# Non-local spin signal and Hanle curve of a channel with tunnel contacts

A current $I$ enters a semiconductor channel through a magnetic tunnel contact and leaves on one side. A second magnetic tunnel contact, on the side that carries no charge current, measures a voltage $V$. The derivation below gives $V/I$ as a function of contact spacing $L$ and of a magnetic field $B$ perpendicular to the magnetisations.

## 1. Premises and conventions

**Geometry.** The channel runs along $x$, has cross-section $A$ and resistivity $\rho$, and extends far in both directions. All quantities are uniform over the cross-section. The four contacts are:

- the injector at $x=0$, magnetic;
- the current drain, far to the left;
- the detector at $x=L>0$, magnetic, with no net charge current;
- the voltage reference, far to the right.

"Far" means at distances taken to infinity, where the spin accumulation has vanished. The magnetic contacts are short along $x$ and are treated as points. Their magnetisation directions are $\mathbf m_1=\varepsilon_1\hat{\mathbf y}$ and $\mathbf m_2=\varepsilon_2\hat{\mathbf y}$, with $\varepsilon_{1,2}=\pm1$. The field $B$ points along $z$ and leaves these directions unchanged.

**Signs.** The elementary charge $e$ is positive. The current $I$ is conventional current, positive when it enters the channel through the injector. Electrochemical potentials are expressed in volts: $\varphi_\sigma=-\mu_\sigma/e$ for electrons of spin $\sigma$. For a chosen spin axis,

$$\varphi_{\uparrow}=\varphi_0+s,\qquad \varphi_{\downarrow}=\varphi_0-s .$$

Thus $s$ is half the splitting between the two spin potentials. For arbitrary spin directions, $s$ becomes a vector $\mathbf s$, and the potential becomes the matrix $\hat\varphi=\varphi_0+\mathbf s\cdot\boldsymbol\sigma$, where $\boldsymbol\sigma$ contains the Pauli matrices.

**Transport.** The channel is non-magnetic and isotropic. Its spin density relaxes with a single time $\tau$. Response is linear in $I$. Spin drift is proportional to the product of the spin accumulation and the electric field, both of which are proportional to $I$; it is therefore of second order and drops out.

**Contacts.** Tunnelling conserves spin. Along its own magnetisation, contact $i$ has conductances $G_{i\uparrow}$ and $G_{i\downarrow}$, with

$$G_i=G_{i\uparrow}+G_{i\downarrow},\qquad P_i=\frac{G_{i\uparrow}-G_{i\downarrow}}{G_i}.$$

The tunnel-contact limit is $G_i\rho\lambda/A\to0$ at fixed $I$, where $\lambda$ is the spin diffusion length defined in Section 3.

## 2. What a tunnel contact injects and detects

Let the contact electrode be at voltage $V_i$, and write $\Delta=V_i-\varphi_0$. The conductance matrix and the voltage matrix across the barrier are

$$\hat G=\tfrac12G_i(1+P_i\,\mathbf m_i\cdot\boldsymbol\sigma),\qquad \hat\Delta=\Delta-\mathbf s\cdot\boldsymbol\sigma .$$

The contact model takes the current matrix as the symmetrised product $\hat I=\tfrac12(\hat G\hat\Delta+\hat\Delta\hat G)$. For $\mathbf s$ parallel to $\mathbf m_i$, this reduces to Ohm's law for each spin, $I_\sigma=G_{i\sigma}(V_i-\varphi_\sigma)$.

The trace of $\hat I$ is the charge current into the channel, and the trace of $\boldsymbol\sigma\hat I$ is the spin current, both in amperes:

$$I_i=G_i(\Delta-P_i\,\mathbf m_i\cdot\mathbf s),\qquad \mathbf I_{s,i}=G_i(P_i\,\mathbf m_i\Delta-\mathbf s).$$

Solving the first equation for $\Delta$ and inserting it into the second gives

$$\mathbf I_{s,i}=P_iI_i\,\mathbf m_i-G_i\left[\mathbf s-P_i^2(\mathbf m_i\cdot\mathbf s)\,\mathbf m_i\right].\tag{1}$$

The first term is injection. The second is the back-flow caused by the spin accumulation itself.

**Injector.** Here $I_1=I$. In the tunnel-contact limit, the back-flow vanishes relative to the injection, as Section 4 verifies. The injected spin current is then $P_1I\,\mathbf m_1$.

**Detector.** Here $I_2=0$, so the charge equation requires

$$V_2=\varphi_0(L)+P_2\,\mathbf m_2\cdot\mathbf s(L).\tag{2}$$

The detector therefore reads the component of the spin accumulation along its magnetisation. Its spin back-flow also vanishes in the tunnel-contact limit.

## 3. Spin diffusion and precession in the channel

To linear order, each spin species has half the channel conductivity:

$$I_\sigma=-\frac{A}{2\rho}\frac{d\varphi_\sigma}{dx}.$$

The sum and the difference of the two currents are

$$I_{\mathrm{ch}}=-\frac A\rho\frac{d\varphi_0}{dx},\qquad \mathbf I_s=-\frac A\rho\frac{d\mathbf s}{dx},\tag{3}$$

where isotropy extends the second relation to all spin directions.

Next, relate $\mathbf s$ to the spin density. Let $n_\mu=\partial n/\partial\mu$ be the change of total electron density with chemical potential. Each spin contributes half of it, so

$$n_\uparrow-n_\downarrow=\tfrac12n_\mu(\mu_\uparrow-\mu_\downarrow)=-e\,n_\mu s .$$

Multiplication by the electron charge $-e$ gives the spin density in charge units, $\mathbf q_s=e^2n_\mu\mathbf s$.

The electron moment is opposite to its spin. With a positive $g$ factor, the Zeeman Hamiltonian for a field along $z$ is

$$H=\tfrac12g\mu_BB\,\sigma_z=\tfrac12\hbar\omega\,\sigma_z,\qquad \omega=\frac{g\mu_BB}{\hbar}.$$

The Heisenberg equation $d\boldsymbol\sigma/dt=(i/\hbar)[H,\boldsymbol\sigma]$ gives $\dot\sigma_x=-\omega\sigma_y$ and $\dot\sigma_y=\omega\sigma_x$. This is precession, $\dot{\boldsymbol\sigma}=\omega\hat{\mathbf z}\times\boldsymbol\sigma$.

Spin continuity away from the injector combines flow, relaxation and precession:

$$\frac{\partial\mathbf q_s}{\partial t}=-\frac1A\frac{\partial\mathbf I_s}{\partial x}-\frac{\mathbf q_s}{\tau}+\omega\hat{\mathbf z}\times\mathbf q_s .$$

Insert (3), divide by $e^2n_\mu$, and use the Einstein relation $D=1/(\rho e^2n_\mu)$ for the diffusion coefficient:

$$\frac{\partial\mathbf s}{\partial t}=D\frac{\partial^2\mathbf s}{\partial x^2}-\frac{\mathbf s}{\tau}+\omega\hat{\mathbf z}\times\mathbf s.\tag{4}$$

The injector supplies no $z$ component, so the bounded steady solution has $s_z=0$. The other two components combine into one complex function,

$$c=s_y+is_x .$$

Their precession terms give $\dot c=\omega s_x-i\omega s_y=-i\omega c$. In steady state, (4) becomes

$$\frac{d^2c}{dx^2}=\frac{1+i\omega\tau}{\lambda^2}\,c,\qquad \lambda=\sqrt{D\tau}.\tag{5}$$

## 4. Solution with the injector as source

Define $q=\sqrt{1+i\omega\tau}$, using the root with positive real part. Solutions of (5) are combinations of $e^{qx/\lambda}$ and $e^{-qx/\lambda}$. Boundedness on both sides and continuity at $x=0$ leave

$$c(x)=c_0\,e^{-q|x|/\lambda}.$$

The amplitude follows from spin-current conservation at the injector. The current flowing away to the right minus the current arriving from the left equals the injected current:

$$-\frac A\rho\left[c'(0^+)-c'(0^-)\right]=\varepsilon_1P_1I .$$

The slopes are $c'(0^\pm)=\mp qc_0/\lambda$, so the left side equals $2qc_0A/(\rho\lambda)$. Hence

$$c(x)=\tfrac12\varepsilon_1P_1I\,\frac{\rho\lambda}{A}\,\frac{e^{-q|x|/\lambda}}{q}.\tag{6}$$

The factor $1/2$ arises because the injected spin diffuses into two channel arms.

**Check of the tunnel-contact limit.** Since $|q|=(1+\omega^2\tau^2)^{1/4}\ge1$, equation (6) implies $|\mathbf s|\le\tfrac12|P_1I|\rho\lambda/A$. The bracket in (1) is no longer than $\mathbf s$, because $P_i^2\le1$. The back-flow of contact $i$, divided by the injected spin current, is therefore at most $\tfrac12\rho\lambda G_i/A$, which tends to zero under the stated premise.

## 5. Non-local resistance

No charge current flows for $x>0$. By (3), $\varphi_0$ is constant there. The reference contact carries no current and sits where $\mathbf s=0$, so its voltage equals this constant. Subtracting it from (2) leaves

$$V=P_2\,\mathbf m_2\cdot\mathbf s(L)=\varepsilon_2P_2\,\mathrm{Re}\,c(L).$$

Insertion of (6) gives the non-local Hanle curve:

$$\boxed{\frac VI=\pm\frac{P_1P_2}{2}\,\frac{\rho\lambda}{A}\;\mathrm{Re}\left\{\frac{\exp\left[-(L/\lambda)\sqrt{1+i\omega\tau}\right]}{\sqrt{1+i\omega\tau}}\right\},\qquad \omega=\frac{g\mu_BB}{\hbar}}\tag{7}$$

The upper sign holds for parallel magnetisations, $\varepsilon_1\varepsilon_2=+1$, and the lower sign for antiparallel ones.

At $B=0$, the bracket equals $e^{-L/\lambda}$. The parallel resistance minus the antiparallel resistance is then

$$\boxed{\Delta R=\frac{P_1P_2\,\rho\lambda}{A}\,e^{-L/\lambda}}\tag{8}$$

## 6. Reading the Hanle curve

**Arrival times.** The same curve can be obtained by following spins in time. A unit pulse released at $x=0$ evolves under the complex form of (4) as

$$\frac{1}{\sqrt{4\pi Dt}}\exp\left(-\frac{x^2}{4Dt}-\frac t\tau-i\omega t\right).$$

A steady current is a continuous sequence of pulses. It feeds $c$ at the rate $\varepsilon_1P_1I/(Ae^2n_\mu)=\varepsilon_1P_1I\rho D/A$. Adding all pulses at $x=L$ gives

$$\frac VI=\pm\frac{P_1P_2\rho D}{A}\int_0^\infty\frac{dt}{\sqrt{4\pi Dt}}\,e^{-L^2/(4Dt)}\,e^{-t/\tau}\cos\omega t .\tag{9}$$

Here $\omega t$ is the precession angle after time $t$, and the detector reads its cosine. The spread of times gives a spread of angles. Equations (7) and (9) agree because both represent the bounded steady response to the same source.

**Real form.** Changing the sign of $\omega$ replaces the bracket in (7) by its complex conjugate, so the curve is even in $B$. For $\omega\ge0$, write $q=a+ib$, with

$$a=\sqrt{\frac{\sqrt{1+\omega^2\tau^2}+1}{2}},\qquad b=\sqrt{\frac{\sqrt{1+\omega^2\tau^2}-1}{2}} .$$

The phase of $q$ is $\tfrac12\arctan\omega\tau$. Therefore

$$\mathrm{Re}\left\{\frac{e^{-qL/\lambda}}{q}\right\}=\frac{e^{-aL/\lambda}}{(1+\omega^2\tau^2)^{1/4}}\cos\left(\frac{bL}{\lambda}+\frac12\arctan\omega\tau\right).\tag{10}$$

**First zero.** The argument of the cosine starts at zero and grows steadily with $\omega$. The first zero at positive field, $B_0$, is thus fixed by

$$\frac{bL}{\lambda}+\frac12\arctan\omega\tau=\frac\pi2.\tag{11}$$

For given $L$, $\lambda$ and $\tau$, this equation determines $\omega$, and $B_0=\hbar\omega/(g\mu_B)$. The polarisations and the resistivity set the height of the curve but do not enter $B_0$.

## 7. Finite contact conductance at zero field

Equation (1) also gives the correction when the contacts are not in the tunnel limit. At $B=0$, all spins lie along $y$. Let $Z=\tfrac12\rho\lambda/A$, $\eta=e^{-L/\lambda}$ and $\alpha_i=(1-P_i^2)G_iZ$. By (6), a spin current $J$ entering at one contact produces $ZJ$ there and $\eta ZJ$ at the other.

The injector supplies $\varepsilon_1P_1I-\alpha_1s(0)/Z$, and the detector supplies $-\alpha_2s(L)/Z$. Superposition gives two equations:

$$(1+\alpha_1)s(0)+\eta\alpha_2s(L)=\varepsilon_1ZP_1I,$$
$$\eta\alpha_1s(0)+(1+\alpha_2)s(L)=\varepsilon_1\eta ZP_1I .$$

Elimination of $s(0)$ yields

$$s(L)=\frac{\varepsilon_1\eta ZP_1I}{(1+\alpha_1)(1+\alpha_2)-\alpha_1\alpha_2\eta^2}.\tag{12}$$

The denominator is the factor by which back-flow reduces (8). It tends to 1 in the tunnel-contact limit.

## 8. Numerical illustration: n-Si with Fe/MgO contacts

Consider a model n-Si channel with Fe/MgO tunnel contacts at 300 K. This temperature lies below the compiled Curie temperature of Fe, 1043 K (Marian Arale Brännvall 2024), so the electrodes are ferromagnetic. The following parameters are assumed:

| Quantity | Assumed value |
|---|---|
| Resistivity $\rho$ | 0.003 Ω cm |
| Diffusion coefficient $D$ | 3 cm²/s |
| Spin lifetime $\tau$ | 1 ns |
| Channel width | 10 µm |
| Channel thickness | 100 nm |
| Contact spacing $L$ | 1 µm |
| Polarisations $P_1$, $P_2$ | 0.3, 0.3 |
| $g$ factor | 2 |
| Resistance $1/G_i$ of each magnetic contact | 2000 Ω |

**Lengths and signal.** The spin diffusion length is $\lambda=\sqrt{D\tau}=$ 0.548 µm, so $L/\lambda=$ 1.83. With the cross-section $A=$ 1.00 µm², the resistance scale $\rho\lambda/A$ is 16.4 Ω. Equation (8) then gives

$\Delta R=$ 0.238 Ω.

**Contact check.** With both contact conductances included, (12) lowers this zero-field signal by 0.74 %.

**Hanle curve.** Equation (11) gives $\omega\tau=$ 1.40 at the first zero, which corresponds to $B_0=$ 7.96 mT. Equation (7), in the tunnel-contact limit, gives the following points for parallel magnetisations:

| $B$ (mT) | $V/I$ (Ω) |
|---|---|
| zero | 0.119 |
| 5 | 0.0401 |
| 7.96 | zero |
| 20 | −0.0221 |

The antiparallel values have the opposite sign. For this model device, the parallel signal has reversed at 20 mT: the spins that reach the detector then have, on balance, a component opposite to their injected direction.

Equation (7) is plotted here for both magnetisation alignments, with $L=$ 1 µm, $\tau=$ 1 ns and the other assumed parameters held fixed; since the curve is even in $B$, only positive fields are shown. The two signals start at ±0.119 Ω, cross at $B_0=$ 7.96 mT and then have reversed signs, with a much smaller magnitude than at zero field.

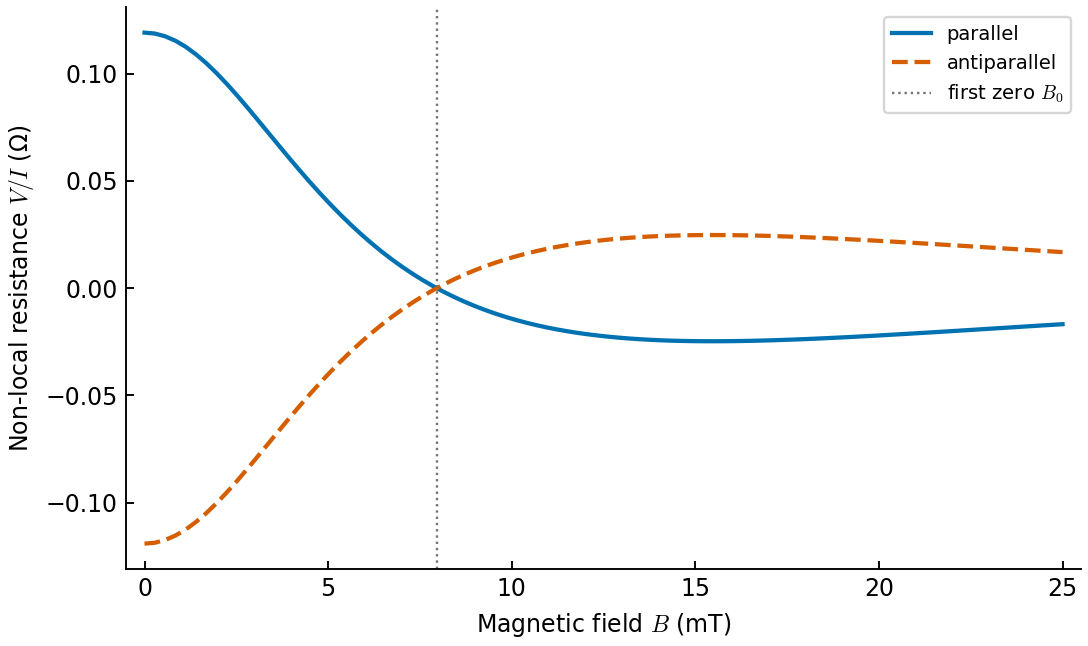

